DYNAMIC FAN TERM AND ITS ADIABATIC LIMIT: SOLUTION KEY

PROBLEM

Electrons in states i with energies ε_i couple linearly to harmonic phonon modes ν. Find the Fan self-energy of a state p to second order in the coupling. Evaluate it at E = ε_p, obtain the adiabatic form, and determine the relative error of that form at T = 0 and in the thermal part. Apply the result to a model of Hg(1−x)Cd(x)Te near zero gap.

PREMISES AND CONVENTIONS

The Hamiltonian is H = H₀ + V, with

H₀ = Σ_i ε_i c_i†c_i + Σ_ν ħω_ν b_ν†b_ν,
V = Σ_ν Σ_ij g_ij^ν c_i†c_j Q_ν,  Q_ν = b_ν + b_ν†.

P1. The modes are real standing waves, so Q_ν is Hermitian and g_ji^ν is the complex conjugate of g_ij^ν. All ω_ν are positive.

P2. The diagonal elements g_ii^ν vanish. Every intermediate state m therefore differs from p.

P3. Averages in the ensemble of H₀ are ⟨c_i†c_j⟩ = δ_ij f_i and ⟨b_ν†b_λ⟩ = δ_νλ n_ν, with
f_i = 1/[exp((ε_i − μ)/k_BT) + 1] and n_ν = 1/[exp(ħω_ν/k_BT) − 1].

P4. The self-energy is kept to second order in g.

P5. Every intermediate state satisfies |ε_p − ε_m| > ħω_ν for each mode that couples it to p.

A coupling quadratic in Q_ν, which would produce the Debye-Waller term, is not part of V. The result concerns the Fan term alone.

The retarded Green function of operators A and B is

⟨⟨A; B⟩⟩ = −(i/ħ) ∫₀^∞ dt exp(iEt/ħ) ⟨A(t)B + BA(t)⟩,

where E carries a positive infinitesimal imaginary part. Since dA/dt = −(i/ħ)[A, H], integration by parts gives the equation of motion

E ⟨⟨A; B⟩⟩ = ⟨{A, B}⟩ + ⟨⟨[A, H]; B⟩⟩.  (1)

Here {A, B} = AB + BA. Write G = ⟨⟨c_p; c_p†⟩⟩ and G₀ = 1/(E − ε_p), the latter being G for V = 0.

STEP 1. FIRST EQUATION OF MOTION

The commutator of c_p with H is

[c_p, H] = ε_p c_p + Σ_ν Σ_m g_pm^ν c_m (b_ν + b_ν†).

Equation (1) then gives

(E − ε_p) G = 1 + Σ_νm g_pm^ν (A_νm + C_νm),  (2)

with A_νm = ⟨⟨c_m b_ν; c_p†⟩⟩ and C_νm = ⟨⟨c_m b_ν†; c_p†⟩⟩.

STEP 2. SECOND EQUATION OF MOTION

The free part of H gives

[c_m b_ν, H₀] = (ε_m + ħω_ν) c_m b_ν,
[c_m b_ν†, H₀] = (ε_m − ħω_ν) c_m b_ν†.

For the coupling, use c_m c_i† = δ_mi − c_i†c_m, c_j c_m = −c_m c_j, [b_ν, Q_λ] = δ_νλ and [b_ν†, Q_λ] = −δ_νλ. The results are

[c_m b_ν, V] = Σ_λj g_mj^λ c_j b_ν Q_λ − Σ_ij g_ij^ν c_i†c_m c_j,  (3)
[c_m b_ν†, V] = Σ_λj g_mj^λ c_j b_ν† Q_λ + Σ_ij g_ij^ν c_i†c_m c_j.  (4)

The second sums in (3) and (4) have opposite signs because b_ν and b_ν† have opposite commutators with Q_ν. These sums will supply the Pauli factors.

The inhomogeneous terms ⟨{c_m b_ν, c_p†}⟩ and ⟨{c_m b_ν†, c_p†}⟩ vanish, because m ≠ p.

Equations (3) and (4) already contain one factor g, and (2) supplies another. To second order, the Green functions of the operators on their right-hand sides are therefore needed at V = 0. If [A, H₀] = eA, equation (1) gives ⟨⟨A; B⟩⟩₀ = ⟨{A, B}⟩₀/(E − e). The required cases are as follows.

(i) For c_j b_ν Q_λ, the part c_j b_ν b_λ has zero average. The part c_j b_ν b_λ† has average δ_jp δ_νλ (n_ν + 1), and for j = p and λ = ν its energy is e = ε_p. The result is δ_jp δ_νλ (n_ν + 1) G₀.

(ii) For c_j b_ν† Q_λ, the same argument gives δ_jp δ_νλ n_ν G₀.

(iii) For c_i†c_m c_j, the anticommutator is

{c_i†c_m c_j, c_p†} = δ_jp c_i†c_m − δ_mp c_i†c_j.

The last term vanishes because m ≠ p. The average is δ_jp δ_im f_m, and for i = m and j = p the energy is e = ε_p. The result is δ_jp δ_im f_m G₀.

Inserting these results in (1) yields, to first order in g,

(E − ε_m − ħω_ν) A_νm = g_mp^ν (n_ν + 1 − f_m) G₀,  (5)
(E − ε_m + ħω_ν) C_νm = g_mp^ν (n_ν + f_m) G₀.  (6)

STEP 3. THE DYNAMIC FAN TERM

Substitution of (5) and (6) into (2) gives G = G₀ + G₀ Σ(E) G₀ to second order, where

Σ(E) = Σ_νm |g_pm^ν|² [ (n_ν + 1 − f_m)/(E − ε_m − ħω_ν) + (n_ν + f_m)/(E − ε_m + ħω_ν) ].  (7)

This is the second-order expansion of the Dyson form G = 1/[E − ε_p − Σ(E)], so Σ(E) is the Fan self-energy. The pole lies at E = ε_p + Σ(E). Replacing E by ε_p inside Σ changes the pole at fourth order in g, so the second-order level shift is Σ(ε_p). By P5 no denominator vanishes there, and the shift is real.

STEP 4. ON-SHELL FORM

Consider one pair (ν, m) and drop its indices. Define

D = ε_p − ε_m, r = ħω/D, s = (1 − 2f)/(2n + 1).

At E = ε_p the bracket in (7) becomes

B = (n + 1 − f)/(D − ħω) + (n + f)/(D + ħω)
 = [(n + 1 − f)(D + ħω) + (n + f)(D − ħω)] / [D² − (ħω)²].

In the numerator, D has the coefficient 2n + 1 and ħω has the coefficient (n + 1 − f) − (n + f) = 1 − 2f. Hence

B = [(2n + 1)D + (1 − 2f)ħω] / [D² − (ħω)²]
 = [(2n + 1)/D] (1 + sr)/(1 − r²).  (8)

STEP 5. ADIABATIC LIMIT AND TOTAL ERROR

Let ħω/D tend to zero at fixed n, f and D. Then r → 0, and (8) reduces to

B_ad = (2n + 1)/D.  (9)

The occupation f has dropped out. The adiabatic Fan shift is Σ_νm |g_pm^ν|² (2n_ν + 1)/(ε_p − ε_m).

Define the relative error of the adiabatic form with the dynamic value as reference: η = (B_ad − B)/B. From (8) and (9),

η = (1 − r²)/(1 + sr) − 1 = −r (r + s)/(1 + sr).  (10)

A bound follows from the identity

(1 + sr)² − (r + s)² = (1 − r²)(1 − s²).

By P5, |r| < 1. Since 0 ≤ f ≤ 1 and n ≥ 0, also |s| ≤ 1. The right-hand side is therefore non-negative and 1 + sr is positive, so |r + s| ≤ 1 + sr. Consequently

|η| ≤ ħω/|D| at every temperature.  (11)

STEP 6. ERROR AT T = 0

At T = 0, n = 0, and f is 0 or 1 for a state away from μ. Equation (8) gives

f = 0: B = 1/(D − ħω), η = −ħω/D;
f = 1: B = 1/(D + ħω), η = +ħω/D.  (12)

In both cases |η| = ħω/|D|, so the bound (11) is attained.

Let p be a band-edge state next to the gap that contains μ. States above p that couple to it are then empty and have D < 0, while those below are filled and have D > 0. In both cases |B| = 1/(|D| + ħω) and η = +ħω/|D|. The adiabatic form thus overestimates the magnitude of each zero-temperature contribution to the shift of a band edge.

STEP 7. ERROR OF THE THERMAL PART

Let Δf = f(T) − f(0). Subtracting the T = 0 value from (8) gives

B(T) − B(0) = [2nD − 2Δf ħω]/[D² − (ħω)²].

The adiabatic counterpart is 2n/D. If f stays fixed, Δf = 0 and the ratio of the adiabatic to the dynamic thermal part is 1 − r². Hence

η_th = −(ħω/D)² at fixed f.  (13)

The first-order error has cancelled because, at fixed f, the term (1 − 2f)ħω in the numerator of (8) does not depend on temperature.

If f changes, the same ratio gives

η_th = (1 − r²)/(1 − rΔf/n) − 1,  (14)

provided the dynamic thermal part is not zero. A term of first order in r then returns, with weight Δf/n.

STEP 8. SUM OVER STATES AND MODES

Let Ω be the largest ħω and Δ the smallest |D| in the sum, with Ω < Δ. Applying (11) to each term gives

|Σ_ad − Σ| ≤ (Ω/Δ) Σ_νm |g_pm^ν|² |B_νm|.

Since 1 + sr > 0 and 1 − r² > 0, B has the sign of D. If all D have one sign, the sum on the right equals |Σ|, and the relative error of the whole shift is at most Ω/Δ. By (13), the thermal part at fixed f then has a relative error of at most (Ω/Δ)².

NUMERICAL ILLUSTRATION: MODEL Hg(1−x)Cd(x)Te NEAR ZERO GAP

Take the conduction-edge state p and one valence state m below it, coupled by one mode. The model gap is D = S(x − x₀) for x > x₀, with assumed slope S = 1.5 eV and assumed zero-gap composition x₀ = 0.15. The phonon energy ħω = 15 meV and the coupling |g| = 5 meV are also assumed. The chemical potential is assumed to lie at midgap, so f = 1/[exp(−D/2k_BT) + 1], which tends to 1 at T = 0. The composition is x = 0.2 and the temperature is 77 K.

The gap and the expansion parameter are

D = 75.0 meV, r = ħω/D = 0.200.

Thus ħω < D, as P5 requires. The occupations are n = 0.116 and 1 − f = 0.00350.

Shift of the conduction edge at T = 0:
dynamic, |g|²/(D + ħω) = 0.278 meV;
adiabatic, |g|²/D = 0.333 meV;
relative error, 20.0 percent.

Shift at 77 K:
dynamic, |g|²B = 0.359 meV;
adiabatic, |g|²(2n + 1)/D = 0.411 meV;
relative error, 14.4 percent.

Thermal part, from T = 0 to 77 K:
dynamic, 0.0813 meV;
adiabatic, 0.0776 meV;
relative error, −4.57 percent.

At fixed f, (13) gives −4.00 percent for the last error. The remaining difference comes from Δf in (14).

For a tolerance τ = 10 percent, (12) requires D ≥ ħω/τ = 150 meV for the zero-temperature shift, or x ≥ 0.250 in this model. For the thermal part at fixed f, (13) requires D ≥ ħω/√τ = 47.4 meV, or x ≥ 0.182. The chosen composition lies between these two values. Within this model the adiabatic form therefore meets the tolerance for the thermal part but not for the full shift, either at T = 0 or at 77 K.

The error of the zero-temperature shift falls to the tolerance only at x = 0.250, whereas that of the thermal part at fixed f does so already at x = 0.182. The figure shows the magnitudes of these errors against composition for ħω = 15 meV, S = 1.5 eV and x₀ = 0.15, together with the error of the thermal part at 77 K when f changes with temperature. This last curve lies above the one for fixed f near zero gap and approaches it as the gap widens.

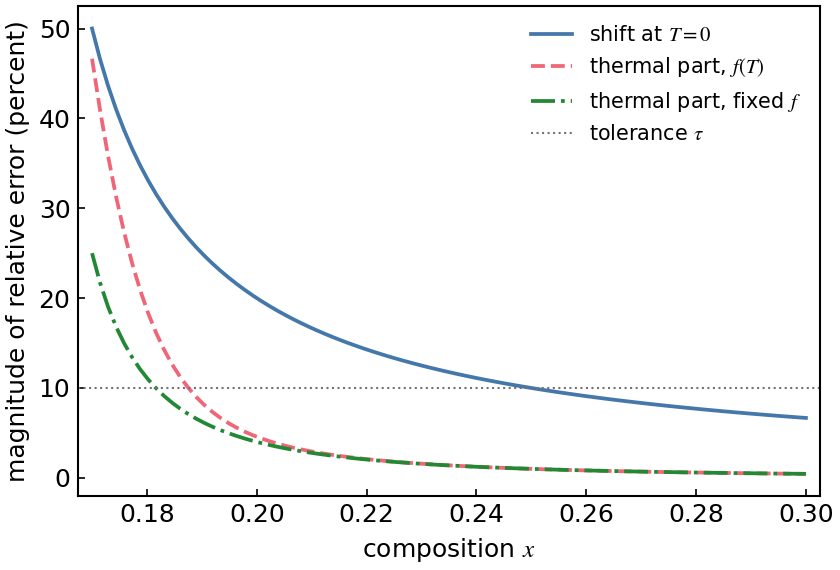

FINAL RESULT

On shell, the Fan bracket is [(2n + 1)D + (1 − 2f)ħω]/[D² − (ħω)²], and its adiabatic limit is (2n + 1)/D. Under P1 to P5, the relative error of this limit has magnitude ħω/|D| at T = 0 and (ħω/D)² in the thermal part at fixed f.